Critical cooling rate of an undercooled chalcogenide melt from nucleation and growth

I want the slowest linear quench that leaves at most a chosen crystallised volume fraction X_c in the glass. I derive it for any nucleation rate and growth velocity that depend on temperature alone, then evaluate it for a model melt standing in for Ge₁₅Te₈₅.

1. Premises and conventions

- The melt starts crystal-free at the melting temperature T_m and is cooled at constant rate q > 0: T(t) = T_m − q t, down to T_e. Temperature is uniform, and released heat does not alter the ramp.
- Nuclei appear independently and at random in the remaining liquid, I(T) per volume and time. Both I and the growth velocity u(T) follow the momentary temperature, with no memory of the path.
- Crystals are spheres until they touch, start with zero radius, and advance at u wherever they face liquid.
- The sample is much larger than any crystal, and I consider points farther from its surface than the largest crystal radius.

2. From nuclei to crystallised fraction

A nucleus born at t' has, if unobstructed, the radius at time t

r(t',t) = ∫ from t' to t of u(T(s)) ds.

The crystallised region is the union of these unobstructed spheres. If a crystal is blocked on its way to a point, the blocking crystal covers the remaining distance at the same velocity and reaches the point no later.

I may also let nuclei appear fictitiously inside existing crystal at the same rate I. Suppose such a nucleus, born at t', lies inside a sphere born at t₀ < t'. Its centre is at most r(t₀,t') from the older centre. By the triangle inequality, its whole sphere at time t lies within

r(t₀,t') + r(t',t) = r(t₀,t)

of the older centre, so it adds nothing to the union. If the older nucleus is fictitious too, I repeat the argument with a still older one. The births concerned are finite in number, so the chain ends at a real nucleus.

With the fictitious nuclei included, births form a Poisson process throughout space. A given point is still liquid at t if no nucleus was born at any t' within distance r(t',t) of it. The mean number of births that would violate this is

X_e(t) = (4π/3) ∫ from 0 to t of I(T(t')) r(t',t)³ dt'.

The Poisson probability of no such birth is exp(−X_e). The crystallised fraction is therefore

X = 1 − exp(−X_e), or X_e = −ln(1 − X).

3. The small-fraction step

Write −ln(1 − X) = ∫ from 0 to X of ds/(1 − s). The integrand lies between 1 and 1/(1 − X), so for 0 < X < 1

X < −ln(1 − X) < X/(1 − X).

For X ≪ 1 both bounds approach X, and I set X_e = X to leading order.

4. From time to temperature

The quench ends at t_e = (T_m − T_e)/q. Along the ramp ds = −dT'/q. For a nucleus born at temperature T, the minus sign reverses the limits:

r = (1/q) ∫ from T_e to T of u(T') dT' = G(T)/q.

The birth time transforms in the same way, dt' = −dT/q, and its reversed limits run from T_e to T_m. Hence

X_e = [4π/(3q⁴)] J, with J = ∫ from T_e to T_m of I(T) G(T)³ dT.

Three powers of 1/q come from the crystal volume and one from the time available for nucleation. J contains no q, because I and u depend on temperature alone.

As a check, take constant I and u. Then J = I u³ (T_m − T_e)⁴/4, which gives X_e = π I u³ t_e⁴/3. Direct integration over time gives the same result.

5. The critical rate

For J > 0, X_e falls strictly as q rises. One rate therefore separates quenches that exceed X_c from those that do not. Setting X_e = X_c gives

q_c⁴ = [4π/(3X_c)] ∫ from T_e to T_m of I(T) [∫ from T_e to T of u(T') dT']³ dT.

At fixed I, u, T_m and T_e this means q_c ∝ X_c^(−1/4).

Without the small-fraction step, X_c is replaced by −ln(1 − X_c). By the bounds in section 3, the resulting rate lies between (1 − X_c)^(1/4) q_c and q_c.

A second scaling says what makes a melt an easier glass former, by which I mean one with a smaller q_c. If I and u are both divided by λ at every temperature, J is divided by λ⁴ and q_c by λ.

6. Rates for the model melt

I now add premises for I and u. The crystal has the composition of the melt, and each atom occupies a volume a³ in both phases. The viscosity is η = η₀ exp[B/(T − T₀)] for T > T₀. With diffusivity D = k_B T/(3πaη) and jump frequency ν = D/a²,

ν(T) = k_B T/(3πa³η).

Let the enthalpy of fusion per atom be h = s k_B T_m, with enthalpy and entropy differences independent of temperature. The free energy gained per crystallising atom is then

Δμ = h(1 − T/T_m) = s k_B (T_m − T).

Atoms join the crystal at frequency ν and leave at ν exp(−Δμ/k_B T), as detailed balance requires. Each net attachment advances the front by a:

u = aνf, f = 1 − exp[−s(T_m − T)/T].

For nucleation, a sphere of radius ρ costs the work

W(ρ) = 4πρ²σ − (4π/3)ρ³Δg, with Δg = Δμ/a³.

Setting dW/dρ = 0 gives ρ* = 2σ/Δg, and insertion gives W* = 16πσ³/(3Δg²). I write the interface energy as σ = αh/a². The powers of a cancel in W*, leaving

w = W*/(k_B T) = (16π/3) α³ s T_m³/[T(T_m − T)²].

I take the nucleation rate as I = (ν/a³) exp(−w).

To separate the large exponentials I choose a reference temperature T_r, mark values there with r, and set φ = ν/ν_r. Then I = (ν_r φ/a³) exp(−w) and u = aν_r φf. The explicit factors a⁻³ and a³ cancel in J:

J = ν_r⁴ exp(−w_r) A,

A = ∫ from T_e to T_m of φ exp(w_r − w) [∫ from T_e to T of φf dT']³ dT.

The critical rate becomes

q_c = ν_r [4π exp(−w_r) A/(3X_c)]^(1/4).

A has the unit K⁴, so q_c comes out in K/s. The choice of T_r cancels between ν_r, w_r and A.

Since ν ∝ 1/η, a melt whose viscosity is λ times higher at every temperature has both I and u divided by λ. With all else equal, its critical rate is λ times smaller.

7. Numerical illustration: a model melt for Ge₁₅Te₈₅

All material parameters here are assumed, so the results belong to the model and are not measured properties of Ge₁₅Te₈₅.

Assumed parameters:
T_m = 650 K
T₀ = 350 K
B = 1600 K
η₀ = 0.0001 Pa s
a = 0.3 nm
s = 2.5
α = 0.4

Chosen conditions:
T_e = 380 K
T_r = 475 K
X_c = 10⁻⁶

The interface energy that follows is σ = 0.0997 J/m². At T_r I find:

η_r = 36.2 Pa s
ν_r = 7.11 × 10⁵ s⁻¹
w_r = 50.6
I_r = 2.76 × 10¹² m⁻³ s⁻¹
u_r = 1.28 × 10⁻⁴ m/s

The double integral gives A^(1/4) = 7.37 K, and therefore

q_c = 759 K/s.

At this rate the quench from T_m to T_e lasts 0.356 s. Putting q_c back into the time integral of section 2 returns X_e = X_c.

The double integral J combines the nucleation rate I and the growth velocity u, which are plotted here against temperature for the assumed parameters of the first model melt, each divided by its own maximum. On cooling, the melt passes the maximum of growth first. Nucleation peaks at a much lower temperature, where u is only a very small fraction of its maximum.

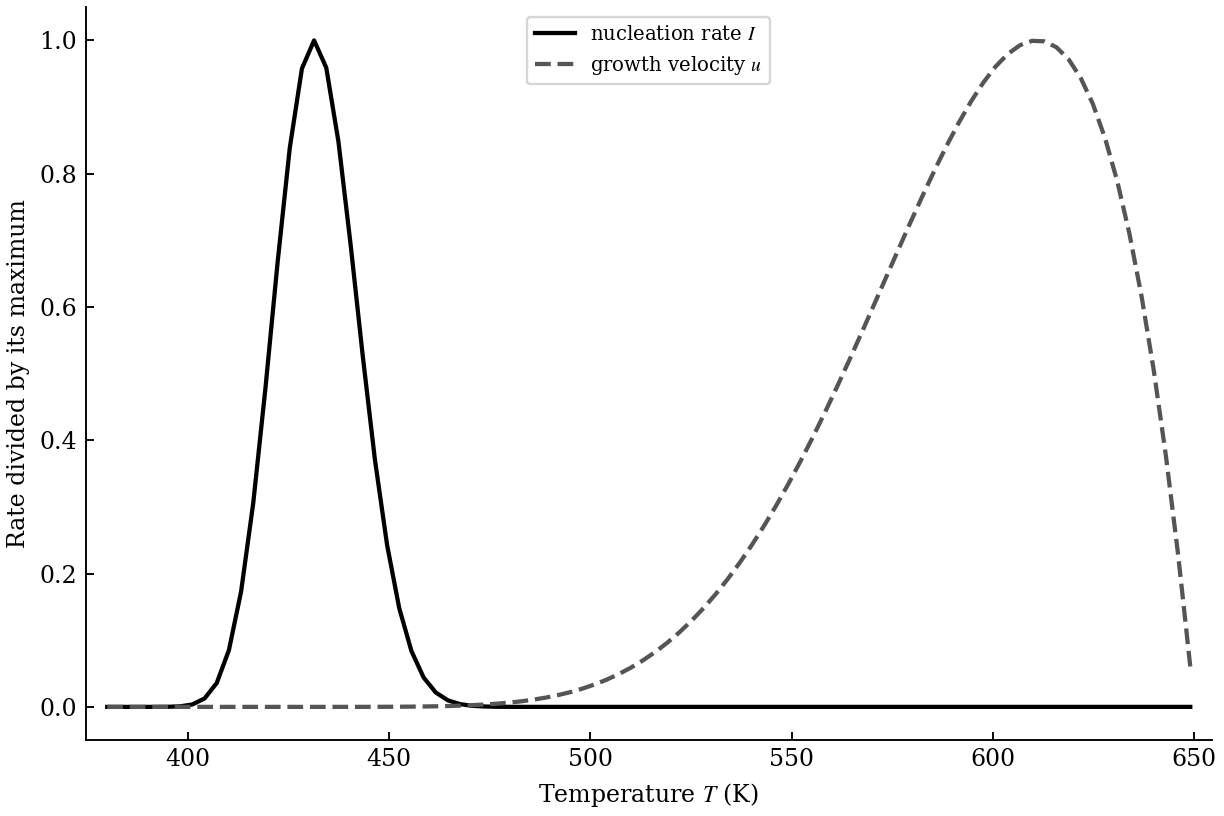

If I tolerate a fraction of 0.01 instead, the X_c^(−1/4) law lowers the critical rate to 75.9 K/s.

For comparison I take a second model melt with a viscosity lower by an assumed factor of 20 at every temperature and all else equal. At the original X_c it needs 1.52 × 10⁴ K/s. The more viscous melt, the one standing in for Ge₁₅Te₈₅, is thus the easier glass former of this model pair by that same factor.